RELAXATION AND SETTLING OF A SMALL SPHERE IN A GAS

Student: A small sphere released in air speeds up until it settles at constant velocity. You claim that one time τ fixes both the approach and the final speed. From what premises?

Lecturer: The sphere has diameter d, density ρp and mass M = πρp d³/6. The gas is ideal, isothermal and at rest far from the sphere, with density ρg, viscosity μ, pressure p and temperature T. Let v be the downward velocity. I use three premises:

(a) Gravity acts with Mg, and buoyancy reduces it to Mg(1 − β), where β = ρg/ρp.
(b) The drag opposes the motion, is proportional to v, and has at each instant the value for steady motion at that v.
(c) There are no walls or other particles nearby, and no electric or thermal forces.

Student: Molecules kick such a small particle at random. How can it have a definite velocity?

Lecturer: Read v as the average over many identical releases. The fluctuating part of the force averages to zero, and since the remaining equation is linear in v, the average obeys it too.

Student: And if the room air flows?

Lecturer: For steady, uniform flow, work in the frame moving with the air. That frame is inertial, so v is the velocity relative to the air.

Student: Then write the drag. Stokes' law gives 3πμdv, but it assumes that the gas sticks to the surface.

Lecturer: So I define the slip correction C as the ratio of the Stokes expression to the actual drag:

drag = 3πμdv/C.

Newton's second law becomes

M dv/dt = Mg(1 − β) − 3πμdv/C.

Divide by M and define

τ = MC/(3πμd) = (πρp d³/6) C/(3πμd) = ρp d² C/(18μ).

Then dv/dt = g(1 − β) − v/τ. Setting the left side to zero gives the terminal velocity

v∞ = gτ(1 − β),

which reduces to gτ when β ≪ 1. The equation now reads dv/dt = (v∞ − v)/τ, so the difference v − v∞ decays exponentially:

v(t) = v∞ + (v(0) − v∞) exp(−t/τ).

The same τ therefore governs the approach and the final speed.

Student: You have hidden the physics in C. What is it?

Lecturer: First I need a length for the gas. With molecular mass m, Boltzmann constant k and mean molecular speed c̄ = √(8kT/(πm)), I define the mean free path λ by the convention μ = ½ρg c̄λ. Since ρg = pm/(kT),

λ = (μ/p) √(πkT/(2m)).

The Knudsen number is Kn = 2λ/d. For Kn → 0, with a small Reynolds number ρg v d/μ, the no-slip condition holds and Stokes' law gives C → 1. Hence

v∞ → (ρp − ρg) g d²/(18μ),

which grows as d² at fixed densities and viscosity.

Student: At the other end, λ ≫ d, molecules do not collide with one another near the sphere. A viscosity in the drag law looks meaningless there.

Lecturer: Then compute the drag without it, and see whether μ drops out. Let a = d/2, let N = p/(kT) be the number density, and let u = −v be the gas velocity seen from the sphere, now as vectors. Because λ ≫ d, the arriving molecules have the undisturbed Maxwell distribution, shifted by u. For u much smaller than c̄, expanding the exponential to first order gives

f = f₀ (1 + m c·u/(kT)),

where f₀ is the Maxwell distribution at rest and c the molecular velocity.

Molecules of velocity c strike the sphere at the rate πa² |c| f per unit velocity volume, since the sphere presents the cross-section πa² to every direction. Each brings momentum mc. The f₀ term cancels by symmetry. In the other term, the average of c(c·u) over directions is |c|²u/3. Thus

F(arriving) = πa² N m² ⟨|c|³⟩ u/(3kT).

The Maxwell distribution gives ⟨|c|³⟩ = (4/√π)(2kT/m)^(3/2), so

F(arriving) = (8/3) a² N √(2πmkT) u.

Student: That counts the molecules as if they stuck. They leave again, and leaving molecules push back.

Lecturer: Yes, so a premise about the surface is needed. I take diffuse reflection: every molecule leaves again, with the half-Maxwell distribution at temperature T in the sphere's frame. Let e be the outward unit normal. The number arriving per area and time is

J = Nc̄/4 − N(u·e)/2.

The first term is the flux at rest. The second is the integral of −(c·e)(m c·u/(kT))f₀ over the molecules with c·e < 0. Its tangential part vanishes by symmetry, and its normal part is half the mean of (c·e)², which is kT/m, times −Nm(u·e)/(kT).

A leaving molecule carries the mean normal momentum

m ∫ y² exp(−my²/(2kT)) dy / ∫ y exp(−my²/(2kT)) dy = √(πmkT/2),

with both integrals from 0 to ∞. The recoil per area is −J√(πmkT/2) e. The uniform part of J cancels over the sphere. For the rest, the surface integral of e(e·u) is 4πa²u/3, so

F(leaving) = √(πmkT/2) (N/2)(4πa²/3) u = (π/8) F(arriving).

Student: Why does the recoil add to the drag instead of reducing it?

Lecturer: More molecules arrive on the side facing the gas stream, so more leave there, and their recoil pushes the sphere along the stream. In the room frame that push opposes the sphere's motion. Adding both parts and putting a = d/2, the magnitude is

drag = ((8 + π)/12) d² N √(2πmkT) v.

Now divide 3πμdv by this drag. The definition of λ gives μ = Nλ√(2mkT/π), and therefore

C → 36λ/((8 + π)d) = 18 Kn/(8 + π) for Kn → ∞.

Insert this C and the expression for λ into v∞:

v∞ → (ρp − ρg) g d √(2πkT/m) / ((8 + π)p).

The viscosity has cancelled. With β ≪ 1 the velocity is proportional to d/p at fixed T, for given ρp, g and m.

Student: So halving the diameter quarters the speed in one limit and halves it in the other. What about a sphere as small as the mean free path?

Lecturer: There neither limit applies, and I need a model that joins them. I assume

C = 1 + Kn [A + B exp(−E/Kn)], with A + B = 18/(8 + π) and E > 0.

For Kn → 0 the added term vanishes and C → 1. For Kn → ∞ the exponential tends to 1 and C/Kn → A + B. Both derived limits are kept, while A and E are assumed parameters.

Student: Can I still speak of a power of d?

Lecturer: Of a local one. At fixed gas state v∞ is proportional to d²C, and Kn is proportional to 1/d. The exponent s = d ln v∞/d ln d is therefore

s = 2 − (Kn/C) dC/dKn,
dC/dKn = A + B(1 + E/Kn) exp(−E/Kn).

Student: Then give me numbers for a silica particle of 100 nm in cleanroom air.

Lecturer: I take a model sphere of d = 100 nm with an assumed density of 2000 kg/m³. The air is a model gas at 295 K and 100 kPa, with an assumed viscosity of 1.8 × 10⁻⁵ kg/(m s) and one assumed molecular mass of 29 amu. Gravity is g = 9.81 m/s². For the joining formula I assume A = 1.2 and E = 1, so B = 0.416. The steps give:

Mean free path: λ = 65.6 nm
Knudsen number: Kn = 1.31
Slip correction: C = 2.83
Relaxation time: τ = 175 ns
Density ratio: β = 5.9 × 10⁻⁴
Terminal velocity: v∞ = 1.71 µm/s
Local exponent: s = 1.28
Reynolds number: 1.1 × 10⁻⁸

Student: So Stokes' law without slip would be wrong by the factor C?

Lecturer: In this model, yes: it would give 0.605 µm/s. The exponent lies between the two limiting values 1 and 2, and the small Reynolds number is consistent with the linear drag. Relative to the air, the model particle sinks on average by 6.16 mm in 3600 s.

The plot below shows v∞ against d from the joining formula and from the two limits, with the particle density, the gas state, A and E held at the values above. The full curve approaches the limit Kn → ∞ for small spheres and Stokes' law without slip for large ones. In between it bends gradually from one slope to the other and lies above both lines, as it does at the marked diameter of 100 nm.

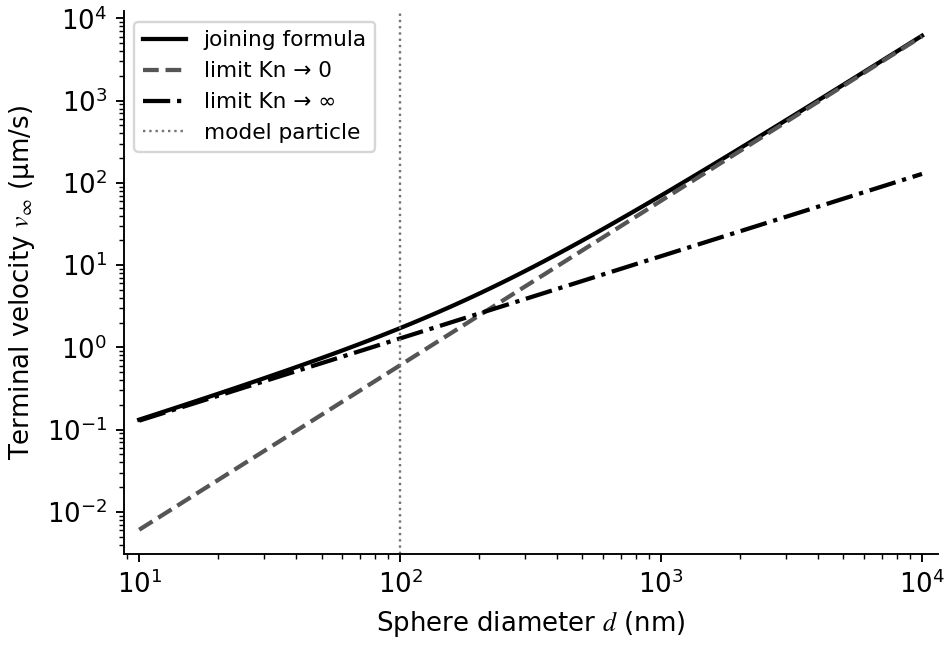

